\section*{Pad wear footprint of a conditioner disc: a three-mark model}

\subsection*{1. Set-up and conventions}

A flat polishing pad turns about its centre $O$ at angular speed $\Omega>0$. A conditioner disc of radius $a$ has its centre $C$ parked at distance $c$ from $O$, with $a<c$, and spins in the same sense at the same angular speed $\Omega$. Both speeds are measured in the laboratory frame. The whole disc lies on the pad.

Premises:
\begin{itemize}
\item The wear law is local and linear: depth lost per unit time is $K\,p\,v$, with $v$ the local sliding speed and $K$ a constant.
\item The nominal pressure $p$ is uniform under the disc and stays so as the pad wears. Outside the disc it is zero.
\item Wear is counted over whole pad turns. The mean recession rate at pad radius $r$ is called $w(r)$, positive for loss of pad.
\end{itemize}

Geometry: $a=$ 54 mm, $c=$ 200 mm, pad diameter 775 mm. The outer edge of the disc reaches 254 mm from $O$, inside the pad radius of 387.5 mm.

Assumed model parameters: turn period $T=2\pi/\Omega=$ 0.6 s, pressure $p=$ 3000 Pa and wear coefficient $K=$ 0.01 nm/(m\,Pa), that is, nanometres of depth per metre of sliding and per pascal. All wear rates below are results of this model.

\subsection*{2. The smallest model: one mark, two states}

Take one point of the pad, a mark at radius $r$. It has two states: under the disc (wearing) or outside it (not wearing). Since $p$ is prescribed and the wear law is local, marks do not influence one another. One mark therefore gives $w$ at its own radius exactly, within the premises, however many other marks are present.

Let $\phi=\Omega t$ be the angle of the mark about $O$, measured from the line $OC$ and running from $-\pi$ to $\pi$ in each turn. In the laboratory, the position of the mark relative to $C$ is
\begin{equation}
(r\cos\phi-c,\; r\sin\phi).
\end{equation}
The disc has turned by the same angle $\phi$. Rotating this vector back by $\phi$ gives the position of the mark on the face of the disc:
\begin{equation}
X=r-c\cos\phi,\qquad Y=c\sin\phi .
\end{equation}
This is a circle of radius $c$, centred at $(r,0)$ in the disc frame. The sliding speed follows by differentiation:
\begin{equation}
v=\sqrt{\dot X^2+\dot Y^2}=\Omega c .
\end{equation}
It is the same for every mark and at every moment of contact. Here $v=$ 2.09 m/s.

Let the mark be under the disc for $-\theta<\phi<\theta$. It then slides along an arc of length $2c\theta$ in each turn. The depth lost per turn is
\begin{equation}
h=2Kp\,c\,\theta ,
\end{equation}
and division by $T=2\pi/\Omega$ gives
\begin{equation}
w=\frac{h}{T}=Kp\,\Omega\,\frac{c}{\pi}\,\theta .
\end{equation}
What remains is the half-angle $\theta$ of the contact.

\subsection*{3. Three marks solved by plain triangles}

Let $P$ be the point where the mark crosses the rim of the disc. The triangle $OCP$ has sides $OC=c$, $CP=a$, $OP=r$, and its angle at $O$ is $\theta$. Three radii make this triangle elementary.

\textbf{Mark 1}, $r_1=\sqrt{c^2-a^2}$. Then $OP^2+CP^2=OC^2$, so the right angle is at $P$ and
\begin{equation}
\theta_1=\arcsin\frac{a}{c}.
\end{equation}

\textbf{Mark 2}, $r_2=c$. The triangle is isosceles with base $a$, so $a=2c\sin(\theta_2/2)$ and
\begin{equation}
\theta_2=2\arcsin\frac{a}{2c}.
\end{equation}

\textbf{Mark 3}, $r_3=\sqrt{c^2+a^2}$. Then $OC^2+CP^2=OP^2$, so the right angle is at $C$ and
\begin{equation}
\theta_3=\arctan\frac{a}{c}.
\end{equation}

All three marks pass under the disc, because $c-a<r_1<r_2<r_3<c+a$. Their numbers are:

\begin{center}
\begin{tabular}{lcccc}
mark & $r$ (mm) & $\theta$ (rad) & $h$ (nm per turn) & $w$ (nm/s)\\
\hline
1 & 192.6 & 0.2734 & 3.281 & 5.468\\
2 & 200.0 & 0.2708 & 3.250 & 5.417\\
3 & 207.2 & 0.2637 & 3.165 & 5.274
\end{tabular}
\end{center}

Mark 1 spends the fraction $\theta_1/\pi$ of each turn under the disc, which is 8.70 per cent. The order is $w_1>w_2>w_3$: of the three, the innermost mark wears fastest, although all slide at the same speed. The difference comes from the contact time alone.

\subsection*{4. The general statement}

For any radius, the cosine rule in $OCP$ reads $a^2=r^2+c^2-2rc\cos\theta$. Hence
\begin{equation}
w(r)=Kp\,\Omega\,\frac{c}{\pi}\,
\arccos\!\left[\frac{r^2+c^2-a^2}{2rc}\right],
\qquad |r-c|<a<c .
\end{equation}

The conditions enter as follows. The argument of the arccosine is positive because $a<c$. It is below 1 when $2rc>r^2+c^2-a^2$, which is $(r-c)^2<a^2$. So $0<\theta<\pi/2$ throughout the footprint. For $|r-c|>a$ the mark never meets the disc and $w=0$. At the two edges $r=c\pm a$ the formula tends to zero, so the footprint is continuous.

\textbf{Comparison with the three marks.} Inserting their radii into the argument gives
\begin{equation}
\cos\theta_1=\frac{\sqrt{c^2-a^2}}{c},\qquad
\cos\theta_2=1-\frac{a^2}{2c^2},\qquad
\cos\theta_3=\frac{c}{\sqrt{c^2+a^2}} .
\end{equation}
These are the cosines of the three triangle angles found above. In numbers, the general formula gives 0.2734, 0.2708 and 0.2637 rad, in agreement with the table.

\subsection*{5. Where the footprint peaks}

Write $b^2=c^2-a^2$. Then
\begin{equation}
\cos\theta=\frac{1}{2c}\left(r+\frac{b^2}{r}\right)\ge\frac{b}{c},
\end{equation}
with equality at $r=b$, by the inequality of arithmetic and geometric means. The smallest cosine belongs to the largest contact angle. Mark 1 therefore sits at the peak of the whole footprint:
\begin{equation}
w_{\max}=Kp\,\Omega\,\frac{c}{\pi}\arcsin\frac{a}{c}
\quad\text{at}\quad r=\sqrt{c^2-a^2}.
\end{equation}
The peak lies 7.43 mm inside the track of the disc centre. Geometrically, the ray from $O$ through $P$ is then tangent to the disc, and no ray from $O$ at a larger angle to $OC$ touches it.

The bracket is unchanged when $r$ is replaced by $b^2/r$. Hence
\begin{equation}
w(r)=w(b^2/r).
\end{equation}
The footprint is symmetric under this inversion, which leaves the peak in place and exchanges the edges, since $(c-a)(c+a)=b^2$.

\subsection*{6. Sum over all marks}

The circle of radius $r$ about $O$ has an arc of length $2r\theta$ under the disc. Adding these arcs over all radii gives the area of the disc:
\begin{equation}
\int_{c-a}^{c+a}2r\,\theta(r)\,dr=\pi a^2 .
\end{equation}
The pad volume lost per unit time is therefore
\begin{equation}
\int_{c-a}^{c+a}w(r)\,2\pi r\,dr
=Kp\,\Omega c\,\pi a^2 ,
\end{equation}
which is the wear rate $Kp\,\Omega c$ under the disc times the contact area.

The worn ring has area $\pi(c+a)^2-\pi(c-a)^2=4\pi ac$. The area mean of $w$ over the ring is
\begin{equation}
\bar w=\frac{Kp\,\Omega\,a}{4},
\end{equation}
here 4.24 nm/s. At fixed $K$, $p$, $\Omega$ and $a$ it does not depend on $c$: moving the disc outwards raises the sliding speed and enlarges the ring by the same factor. The ratio of peak to mean is
\begin{equation}
\frac{w_{\max}}{\bar w}=\frac{4}{\pi}\,\frac{c}{a}\arcsin\frac{a}{c}>\frac{4}{\pi},
\end{equation}
because $\arcsin x>x$ for $0<x<1$. Here it is 1.29.

\subsection*{7. What co-rotation does}

Keep the same three marks, but stop the spin of the disc. The contact angles are unchanged. A mark now slides at speed $\Omega r$, and its path under the disc has length $2r\theta$ per turn. So
\begin{equation}
w_{\text{no spin}}(r)=Kp\,\Omega\,\frac{r}{\pi}\,\theta(r)
=\frac{r}{c}\,w(r).
\end{equation}
For marks 1, 2 and 3 this gives 5.265, 5.417 and 5.463 nm/s. The order of the three marks is reversed. Mark 2 keeps its rate, since $r=c$ there. The factor $c$ in the general statement thus carries the condition of equal spin.

The two footprints cross at the track of the disc centre, $r=c$: inside it the pad wears faster with equal spin, outside it faster with no spin. Plotted are the mean recession rates $w(r)$ and $w_{\text{no spin}}(r)$ for $a=$ 54 mm, $c=$ 200 mm, $T=$ 0.6 s, $p=$ 3000 Pa and $K=$ 0.01 nm/(m\,Pa), with the three marks shown for equal spin.

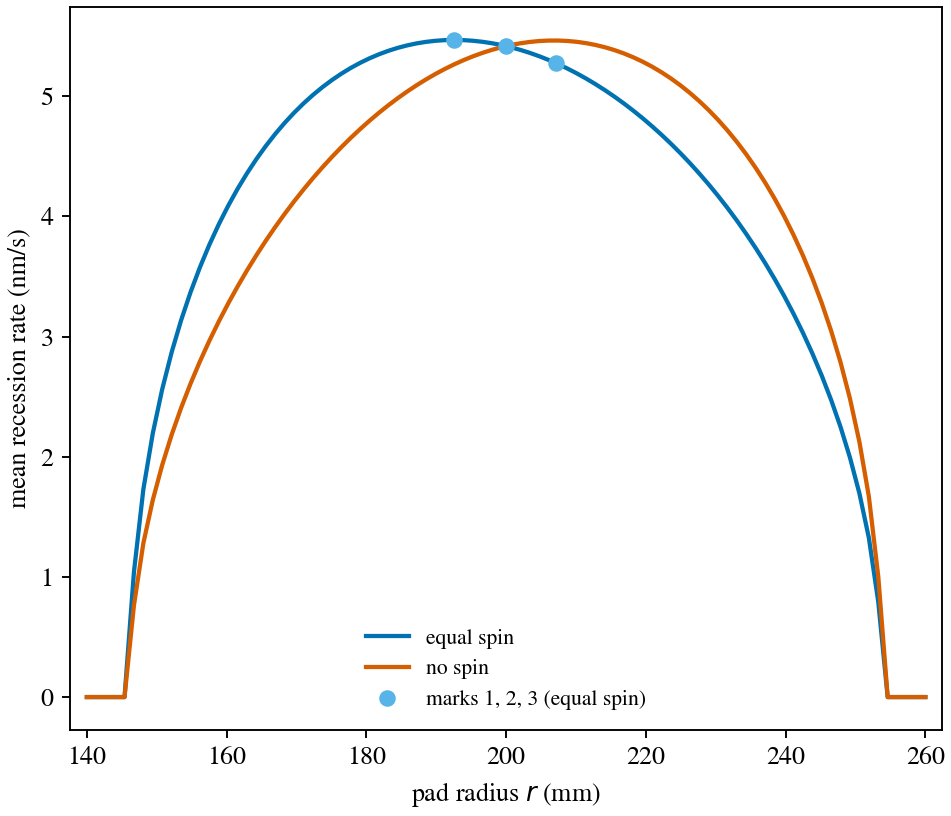

\subsection*{8. Problems}

\textbf{Problem 1.} Which other radius wears at the same rate as the track of the disc centre?

\textit{Solution.} By the inversion symmetry, $r=b^2/c=c-a^2/c$, which is 185.4 mm. The contact angle there is $\theta_2$.

\textbf{Problem 2.} The co-rotating disc stays parked for 1000 whole turns. How much deeper is the pad worn at mark 1 than at mark 3?

\textit{Solution.} With $N$ the number of turns,
\begin{equation}
\Delta=2NKp\,c\left(\arcsin\frac{a}{c}-\arctan\frac{a}{c}\right),
\end{equation}
which is 116 nm. The depth at mark 1 itself is 3280 nm.